In the simplest molecular-orbital picture of H₂, coupling two equal orbitals drives their levels apart from the start. Many expect the same of a defect's charge levels: the more strongly two dangling bonds couple, the harder it should be to remove an electron from the pair or to add one. A model of the vacancy-oxygen centre in silicon tests this on the two silicon dangling orbitals that oxygen leaves free. Panel (a) shows their orbital energies, which would also be the donor and acceptor levels if electrons did not repel. Panel (b) includes the repulsion, with fixed nuclei and round parameters that are not a prediction for real silicon.

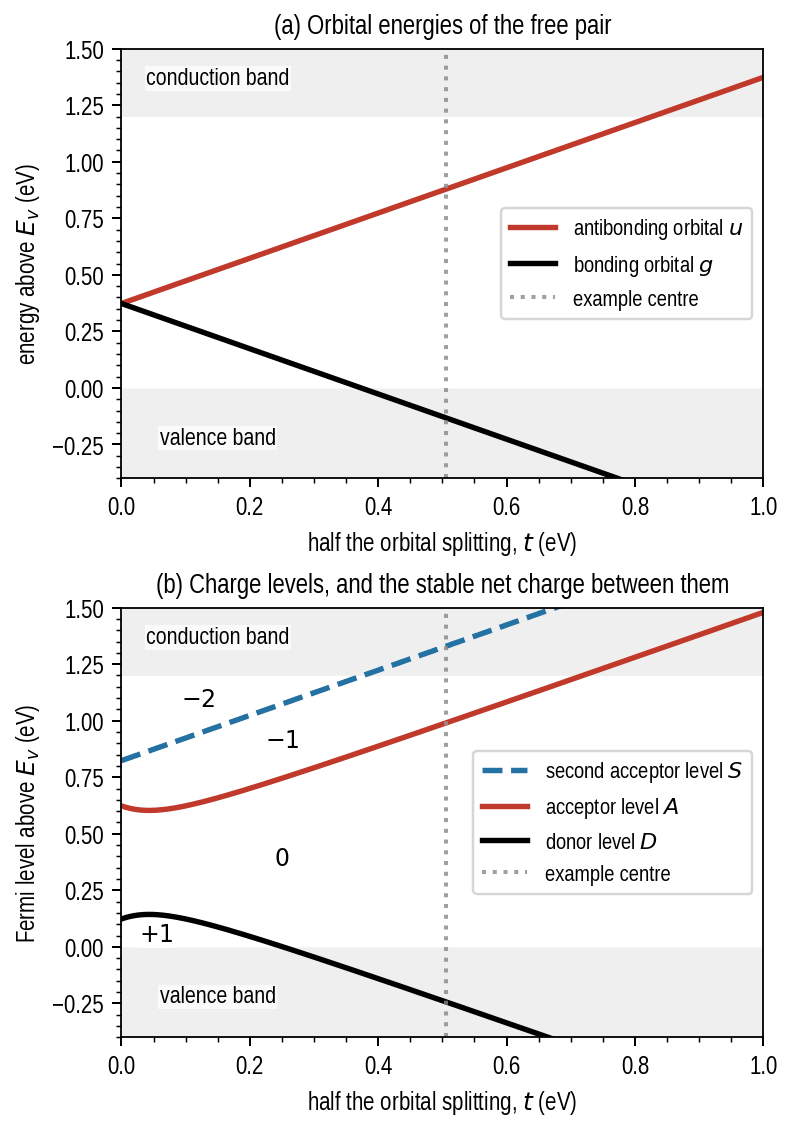

Follow the solid red and black lines in (b) from the left edge. They draw together before they separate, so weak coupling makes the pair *easier* to charge, with either sign.

The reason is what each charge state gains from the coupling $t$. A lone electron spreads over both sites and gains $t$; so does the lone hole in the three-electron state. The neutral pair starts with one electron per site. Moving one onto the other costs $U-V=0.30$ eV, the repulsion on one site minus that between sites, so its gain begins only as $4t^2/(U-V)$. The charged states are stabilized first. The lines turn when the neutral gain grows as fast as $t$ itself: $8t/(U-V)=1$, or $t\approx0.04$ eV.

What carries over from the simple picture is the behaviour at strong coupling. There the neutral pair gains nearly $2t$ against $t$ for either ion, and the solid lines in (b) run almost parallel to their partners in (a).

The repulsion still leaves an offset. At the dotted line the solid lines are about 1.2 eV apart in (b) and 1.0 eV in (a), although the donor level there lies inside the valence band and is only formal. Compare that extra 0.2 eV with the opening at the left edge of (b), where the orbital splitting is zero: strong coupling has removed more than half of repulsion's contribution.